\section*{Discretisation error of an $N$-section RC ladder}

A uniform wire of total resistance $R$ and total capacitance to ground $C$ is replaced by $N$ equal sections. For sections made of a series resistor followed by a shunt capacitor, the end-node Elmore delay is
\begin{equation}
T_N=\frac{RC}{2}\left(1+\frac1N\right),
\end{equation}
so its relative error is $1/N$. Symmetric $\pi$ sections give $RC/2$ for every $N$. The problems below derive both results, follow the error into the decay rates and the threshold delays, and apply it to a global wire.

\textbf{Conventions.} Inductance and leakage are left out. The source is ideal unless a driver resistance is named, and the far end is open unless a load is named. All capacitors start discharged, and the source steps from 0 to 1 at $t=0$; voltages are in units of this step. Node 0 is the source node and node $N$ is the far end. An \emph{L section} is a resistor $R/N$ followed by a capacitor $C/N$ to ground. A \emph{$\pi$ section} is a resistor $R/N$ with a capacitor $C/(2N)$ to ground at each of its ends. The Elmore delay of the end node is
\begin{equation}
T=\int_0^\infty[1-v_N(t)]\,dt=\int_0^\infty t\,\dot v_N(t)\,dt .
\label{eq:def}
\end{equation}
The two forms are linked by integration by parts, because $1-v_N$ decays exponentially.

\subsection*{Problem 1. Decay rates of the L ladder}

Find the $N$ rates at which the L ladder relaxes to its final state.

\textbf{Solution.} Let $u_j=1-v_j$ be the voltage still missing at node $j$. For $t>0$ the source fixes $u_0=0$. Current balance at an inner node, $1\le j\le N-1$, reads
\begin{equation}
\frac{C}{N}\,\dot u_j=\frac{N}{R}\left(u_{j-1}-2u_j+u_{j+1}\right).
\label{eq:node}
\end{equation}
The end node has one neighbour, so
\begin{equation}
\frac{C}{N}\,\dot u_N=\frac{N}{R}\left(u_{N-1}-u_N\right).
\end{equation}
This takes the form of \eqref{eq:node} if a fictitious node $N+1$ is added with $u_{N+1}=u_N$.

Try $u_j=\sin(j\theta)\,e^{-\lambda t}$, which satisfies $u_0=0$. Since $\sin((j-1)\theta)+\sin((j+1)\theta)=2\cos\theta\,\sin(j\theta)$, equation \eqref{eq:node} gives
\begin{equation}
\lambda=\frac{N^2}{RC}(2-2\cos\theta)=\frac{4N^2}{RC}\sin^2\frac{\theta}{2}.
\label{eq:disp}
\end{equation}
The end condition selects the angles:
\begin{equation}
\sin((N+1)\theta)-\sin(N\theta)=2\cos\!\left(\left(N+\tfrac12\right)\theta\right)\sin\frac\theta2=0 .
\end{equation}
Its solutions between 0 and $\pi$ are $\theta_k=(2k-1)\pi/(2N+1)$ with $k=1,\dots,N$. With $\beta_k=\theta_k/2$,
\begin{equation}
\lambda_k=\frac{4N^2}{RC}\sin^2\beta_k,\qquad \beta_k=\frac{(2k-1)\pi}{2(2N+1)} .
\label{eq:rates}
\end{equation}
All $\beta_k$ lie between 0 and $\pi/2$, where the sine increases, so the $N$ rates are distinct. A system of $N$ first-order equations has $N$ rates, and the set is complete. For $N=1$ the formula gives $(4/RC)\sin^2(\pi/6)=1/(RC)$, the rate of one resistor and one capacitor.

\subsection*{Problem 2. Elmore delay of the L ladder}

Find the end-node Elmore delay without using the modes.

\textbf{Solution.} The missing voltage at the end node is the sum of the voltage drops along the ladder. If $i_m$ is the current in resistor $m$, then
\begin{equation}
1-v_N(t)=\sum_{m=1}^{N}\frac RN\,i_m(t).
\end{equation}
Integrate over time. The integral of $i_m$ is the charge that has passed through resistor $m$. This charge fills the capacitors at nodes $m$ to $N$, which are $N-m+1$ in number. Each ends at unit voltage, because no current flows in the final state. Hence
\begin{equation}
T_N=\sum_{m=1}^{N}\frac RN\,\frac CN\,(N-m+1)=\frac{RC}{N^2}\,\frac{N(N+1)}2=\frac{RC}{2}\left(1+\frac1N\right).
\label{eq:elmore}
\end{equation}
One section gives $RC$, and the delay falls towards $RC/2$ as $N$ grows.

\subsection*{Problem 3. The continuous wire and the size of the error}

Find the decay rates and the Elmore delay of the continuous wire, and compare them with those of the ladder.

\textbf{Solution.} Let $\xi$ be the position divided by the wire length, so that $\xi$ runs from 0 to 1. Ohm's law and charge conservation give
\begin{equation}
RC\,\frac{\partial u}{\partial t}=\frac{\partial^2u}{\partial\xi^2},\qquad u(0,t)=0,\qquad \frac{\partial u}{\partial\xi}(1,t)=0 .
\end{equation}
The second boundary condition says that no current leaves the open end. The modes are $\sin(\kappa_k\xi)$ with $\cos\kappa_k=0$, thus $\kappa_k=(2k-1)\pi/2$, and their rates are
\begin{equation}
\Lambda_k=\frac{(2k-1)^2\pi^2}{4RC},\qquad k=1,2,\dots
\label{eq:cont}
\end{equation}

For the Elmore delay, repeat the charge argument. The element $R\,d\xi$ carries the charge $C(1-\xi)$ that fills the wire beyond it:
\begin{equation}
T=RC\int_0^1(1-\xi)\,d\xi=\frac{RC}{2}.
\end{equation}
Comparison with \eqref{eq:elmore} gives $(T_N-T)/T=1/N$ for every $N$.

For the rates, insert $(2k-1)\pi/2=(2N+1)\beta_k$ into \eqref{eq:cont} and divide:
\begin{equation}
\frac{\lambda_k}{\Lambda_k}=\left(\frac{2N}{2N+1}\right)^2\left(\frac{\sin\beta_k}{\beta_k}\right)^2 .
\label{eq:ratio}
\end{equation}
Both factors are below 1, so each mode of the ladder decays more slowly than its partner in the continuous wire. At fixed $k$ the second factor differs from 1 by a term of order $1/N^2$, while the first one contributes $-1/N$. For the slowest mode the expansion is
\begin{equation}
\frac{\lambda_1}{\Lambda_1}=1-\frac1N+\left(\frac34-\frac{\pi^2}{48}\right)\frac1{N^2}+O(N^{-3}).
\end{equation}
The slowest time constant $1/\lambda_1$ is therefore too long by the relative amount $1/N$ to first order, like the Elmore delay.

\subsection*{Problem 4. Threshold delays}

A receiver switches when the end node crosses a level $q$ between 0 and 1. Show that the crossing time of the L ladder is also too long by the factor $1+1/N$, to first order in $1/N$.

\textbf{Solution.} The initial state is $u_j=1$ at all nodes $1,\dots,N$. The equations of Problem 1 have a symmetric matrix with distinct eigenvalues, so the modes are orthogonal. Their norm, their overlap with the initial state and their value at the end node are
\begin{equation}
\sum_{j=1}^N\sin^2(j\theta_k)=\frac{2N+1}{4},\quad
\sum_{j=1}^N\sin(j\theta_k)=\frac{\cot\beta_k}{2},\quad
\sin(N\theta_k)=(-1)^{k-1}\cos\beta_k .
\end{equation}
Overlap times end value, divided by the norm, is the amplitude at the end node:
\begin{equation}
v_N(t)=1-\sum_{k=1}^{N}a_k\,e^{-\lambda_kt},\qquad
a_k=(-1)^{k-1}\,\frac{2\cos^2\beta_k}{(2N+1)\sin\beta_k}.
\label{eq:step}
\end{equation}
For the continuous wire the norm is $1/2$, the overlap is $1/\kappa_k$ and the end value is $(-1)^{k-1}$, so
\begin{equation}
v(t)=1-\sum_{k=1}^{\infty}A_k\,e^{-\Lambda_kt},\qquad A_k=\frac{4(-1)^{k-1}}{(2k-1)\pi}.
\label{eq:stepc}
\end{equation}

Now stretch time by the factor
\begin{equation}
\sigma=\left(1+\frac1{2N}\right)^2=1+\frac1N+\frac1{4N^2}.
\end{equation}
By \eqref{eq:ratio}, $\sigma\lambda_k=\Lambda_k(\sin\beta_k/\beta_k)^2$. The amplitudes obey $a_k=A_k\,\beta_k\cos^2\beta_k/\sin\beta_k$. Therefore
\begin{equation}
v_N(\sigma t)=1-\sum_{k=1}^{N}A_k\,\frac{\beta_k\cos^2\beta_k}{\sin\beta_k}\,
\exp\!\left[-\Lambda_kt\left(\frac{\sin\beta_k}{\beta_k}\right)^2\right].
\end{equation}
The amplitude factor lies between $1-\beta_k^2$ and 1, and the factor in the exponent lies between $1-\beta_k^2/3$ and 1. Both corrections are of order $k^2/N^2$. Since $\sin\beta_k/\beta_k\ge2/\pi$, each exponential is at most $\exp[-(2k-1)^2t/(RC)]$, so at fixed $t>0$ the corrections sum to a quantity of order $1/N^2$. The modes with $k>N$, which the ladder lacks, contribute an exponentially small amount. Hence $v_N(\sigma t)=v(t)+O(N^{-2})$.

The ladder voltage rises monotonically: the derivatives $\dot v_j$ obey the same node equations, whose couplings between nodes are positive, and they start from values that are not negative. Let $t_q$ be the time at which $v$ crosses $q$, and let $v$ have a positive slope there. Then the ladder crosses $q$ at
\begin{equation}
t_{q,N}=\sigma t_q+O(N^{-2})=t_q\left(1+\frac1N\right)+O(N^{-2}).
\label{eq:threshold}
\end{equation}
To first order, the end-node voltage of the L ladder is that of a continuous wire whose product $RC$ is too large by the factor $1+1/N$.

\subsection*{Problem 5. Symmetric $\pi$ sections}

Replace the L sections by $\pi$ sections. Find the Elmore delay and the decay rates.

\textbf{Solution.} Where two $\pi$ sections meet, their half capacitors add up to $C/N$. The end node keeps $C/(2N)$. The half capacitor at node 0 is charged directly by the ideal source and sends no charge through the resistors. Resistor $m$ now carries the charge of $N-m$ full capacitors and one half capacitor:
\begin{equation}
T_N^{\pi}=\frac{RC}{N^2}\sum_{m=1}^{N}\left(N-m+\frac12\right)=\frac{RC}{N^2}\,\frac{N^2}{2}=\frac{RC}{2}.
\label{eq:pi}
\end{equation}
This equals the delay of the continuous wire for every $N$, including $N=1$.

The comparison also locates the error of the L ladder. With an ideal source, the L ladder is the $\pi$ ladder with an extra capacitor $C/(2N)$ at the end node. The charge of that capacitor passes through the full resistance $R$ and adds $R\cdot C/(2N)$ to the delay, which is the excess in \eqref{eq:elmore}.

For the rates, the end-node equation is
\begin{equation}
\frac{C}{2N}\,\dot u_N=\frac NR\,(u_{N-1}-u_N).
\end{equation}
Multiplied by 2, it takes the form of \eqref{eq:node} with $u_{N+1}=u_{N-1}$. The sine modes then require $2\cos(N\theta)\sin\theta=0$, so $\theta_k=(2k-1)\pi/(2N)$, and \eqref{eq:disp} gives
\begin{equation}
\mu_k=\frac{4N^2}{RC}\sin^2\frac{(2k-1)\pi}{4N},\qquad
\frac{\mu_1}{\Lambda_1}=1-\frac{\pi^2}{48N^2}+O(N^{-4}).
\label{eq:pirates}
\end{equation}
The $1/N$ term is gone, but the rates still differ from those of the continuous wire. The agreement in \eqref{eq:pi} thus concerns the Elmore delay and not the whole waveform. For $N=1$ the single rate is $2/(RC)$, which is $8/\pi^2$ times $\Lambda_1$.

\subsection*{Problem 6. Driver resistance and load capacitance}

Put a resistance $R_d$ between the source and node 0, and a capacitance $C_L$ from the end node to ground. How does the discretisation error change?

\textbf{Solution.} The final state is still unit voltage everywhere without current, so the charge argument holds. The driver resistance carries the charge of the whole wire and of the load, $C+C_L$. This is true for both ladders, because the half capacitor at node 0 of the $\pi$ ladder now also fills through $R_d$. Each wire resistor carries the load charge $C_L$ in addition to its former charge. For the L ladder,
\begin{equation}
T_N=R_d(C+C_L)+RC_L+\frac{RC}{2}\left(1+\frac1N\right).
\label{eq:full}
\end{equation}
The $\pi$ ladder gives the same expression without the $1/N$ term, and so does the continuous wire. Call this common value $T_{\mathrm{tot}}$. The absolute excess of the L ladder remains $RC/(2N)$, and its relative error is
\begin{equation}
\frac{T_N-T_{\mathrm{tot}}}{T_{\mathrm{tot}}}=\frac{RC}{2N\,T_{\mathrm{tot}}}.
\end{equation}
A relative tolerance $\varepsilon$ on the Elmore delay therefore requires
\begin{equation}
N\ge\frac{RC}{2\varepsilon\,T_{\mathrm{tot}}}.
\label{eq:need}
\end{equation}
For $R_d=0$ and $C_L=0$ this becomes $N\ge1/\varepsilon$.

\subsection*{Problem 7. Extraction of a global copper wire}

A model of a global copper wire is 4 mm long. Its resistance per length is assumed to be 25 $\Omega$/mm and its capacitance per length 200 fF/mm. An extraction tool writes it as 100 L sections.

(a) Find the errors of the Elmore delay, of the slowest time constant and of the time at which the end node reaches $q=1/2$, for an ideal source and an open end.

(b) Add a driver with an assumed resistance of 50 $\Omega$ and an assumed load of 20 fF. How many L sections keep the relative error of the Elmore delay within 0.003, with and without driver and load?

\textbf{Solution.} (a) The totals are $R=$ 100 $\Omega$ and $C=$ 800 fF, so $RC=$ 80 ps. Equations \eqref{eq:rates}, \eqref{eq:elmore}, \eqref{eq:cont}, \eqref{eq:pi} and \eqref{eq:pirates} give the following values for the model wire.

\begin{center}
\begin{tabular}{lll}
\hline
Description & Elmore delay (ps) & Slowest time constant (ps)\\
\hline
Continuous wire & 40.0000 & 32.4228\\
100 L sections & 40.4000 & 32.7485\\
100 $\pi$ sections & 40.0000 & 32.4234\\
\hline
\end{tabular}
\end{center}

The L ladder overstates the Elmore delay by 0.400 ps, a relative error of 0.0100. Its slowest time constant is too long by the relative amount 0.0100. For the $\pi$ ladder the corresponding error of the time constant is 2.06 × 10⁻⁵, and its Elmore delay has no error.

The half-level times follow from setting \eqref{eq:step} and \eqref{eq:stepc} equal to $1/2$ and solving numerically. The continuous wire reaches the level at 30.300 ps and the L ladder at 30.603 ps. Their ratio is 1.00999, to be compared with $\sigma=$ 1.01002 from \eqref{eq:threshold}. All three measures of delay carry the same first-order error $1/N$.

(b) With driver and load, the continuous model wire has $T_{\mathrm{tot}}=$ 83 ps. The excess of the L ladder is still 0.400 ps, which is now a relative error of 0.00482. Rounding \eqref{eq:need} up to the next integer gives 161 L sections with driver and load, and 334 without them. A single $\pi$ section meets the same tolerance in both cases, because its Elmore delay equals that of the continuous wire. For an ideal source and an open end, if the slowest time constant must also be accurate, the number of $\pi$ sections follows from \eqref{eq:pirates}, where the error falls as $1/N^2$.

The number of sections $N$ is varied in the plot of the relative errors for an ideal source and an open end, with the tolerance of 0.003 as a horizontal line; the Elmore delay of the $\pi$ ladder has no error and is not drawn. The two errors of the L ladder merge as $N$ grows, while the time-constant error of the $\pi$ ladder falls more steeply and meets the tolerance with far fewer sections.

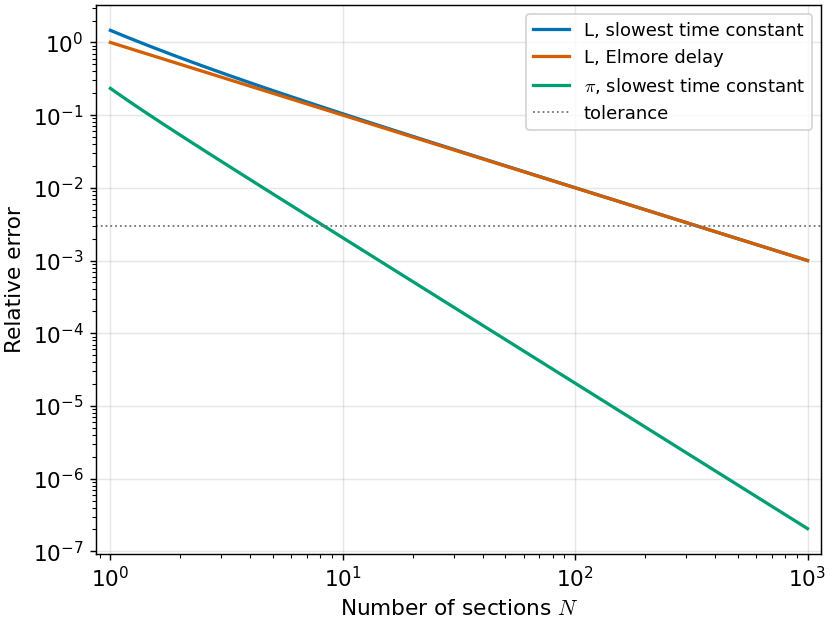

